Blowdown of a carbon bed holding trace CF₄: a worked error

Premises and conventions
A bed of activated carbon, length L, holds nitrogen with a uniform trace mole fraction y₀ = 0.0001 of CF₄. It is closed at z = 0 and vents at z = L while the pressure P falls from P_H = 500 kPa to P_L = 100 kPa. The gas is ideal and isothermal, P is uniform along the bed, isotherms are linear, gas and carbon are in local equilibrium, axial dispersion is absent, and y ≪ 1 throughout.

For each species, β is the gas-phase share of its total holdup (gas plus adsorbed). The model uses assumed values β_C = 0.06 for CF₄ and β_N = 0.3 for nitrogen, so b = β_C/β_N = 0.200. Let r = P_L/P_H. The gas velocity v in the voids is positive toward the vent.

WRONG ATTEMPT: how much CF₄ is vented?
(1) Nitrogen vented, as a fraction of its initial holdup: 1 − r.
(2) Blowdown adds no CF₄, so the gas keeps y = y₀.
(3) The initial holdup ratio CF₄/N₂ is y₀β_N/β_C = y₀/b. Gas leaving at y₀ therefore carries away the fraction b(1 − r) of the CF₄.
Wrong answer: final y = 0.0001, with 16.0 % of the CF₄ vented.

Predict: with y still y₀, what fraction of the CF₄ has the bed's inventory lost?

The symptom
CF₄ holdup is proportional to yP/β_C. At constant y it falls by the fraction 1 − r, or 80.0 %. The vent count gave 16.0 %. The same CF₄ cannot satisfy both counts.

The faulty line
Line (2) is at fault. Conserving CF₄ does not fix its mole fraction, because nitrogen loses a different share of its holdup.

Predict: b < 1 means that CF₄ is held more strongly. Will y rise or fall?

The mended derivation
Each species, with partial pressure p, obeys
(1/β) ∂p/∂t + ∂(vp)/∂z = 0.

For nitrogen p = P, and v = 0 at z = 0, so
v = −[z/(β_N P)] dP/dt.

For CF₄ p = yP. Expanding its balance and inserting ∂v/∂z gives
∂y/∂t + β_C v ∂y/∂z = (b − 1)(y/P) dP/dt.

Along a characteristic, dz/dt = β_C v = −b(z/P) dP/dt. Hence
y ∝ P^(b−1) and z ∝ P^(−b).
As P falls, y rises and the characteristic moves toward the vent.

Predict: where did the characteristic start that reaches the vent just as P reaches P_L?

It started at z = L r^b, here 0.725 L. The product yPz is constant along characteristics, so the CF₄ between the closed end and this one stays in the bed. The vented fraction is
1 − r^b.
The vent count agrees: with x = P/P_H, b ∫ x^(b−1) dx from r to 1 is also 1 − r^b.

Size of the error
Final y: 3.62 × 10⁻⁴, against the wrong 0.0001. The slip puts it 72.4 % too low.
CF₄ vented: 27.5 %, against the wrong 16.0 %. The slip misses 41.9 % of the CF₄ released in this model blowdown.

The share of the initial CF₄ lost from the bed is plotted against the final pressure P_L, with P_H = 500 kPa, β_C = 0.06 and β_N = 0.3 held fixed. The mended result runs between the two contradictory counts made at constant y. For a shallow blowdown it almost coincides with the faulty vent count, and it pulls away from that count as P_L is lowered.

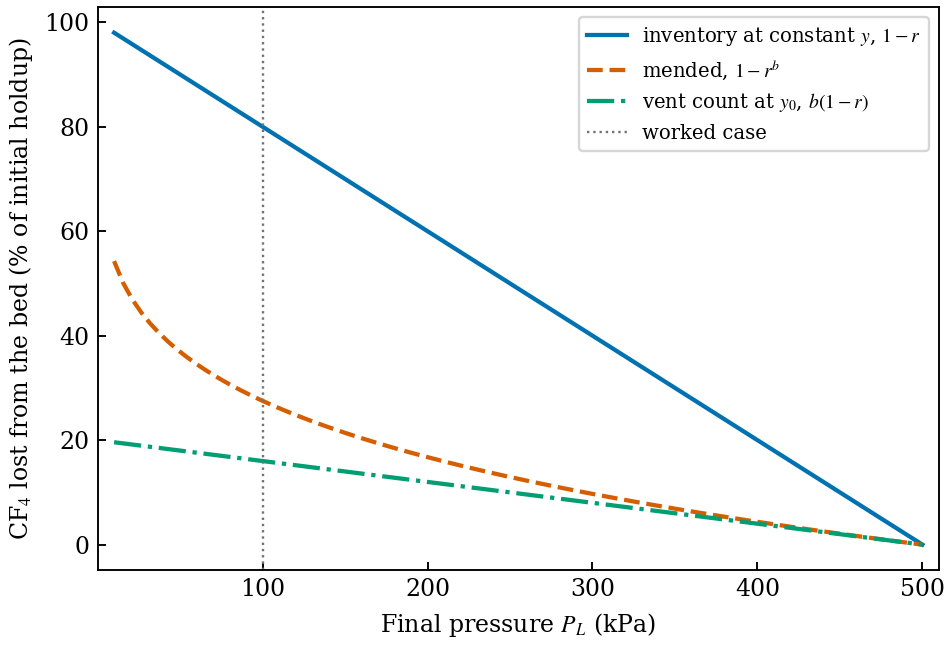

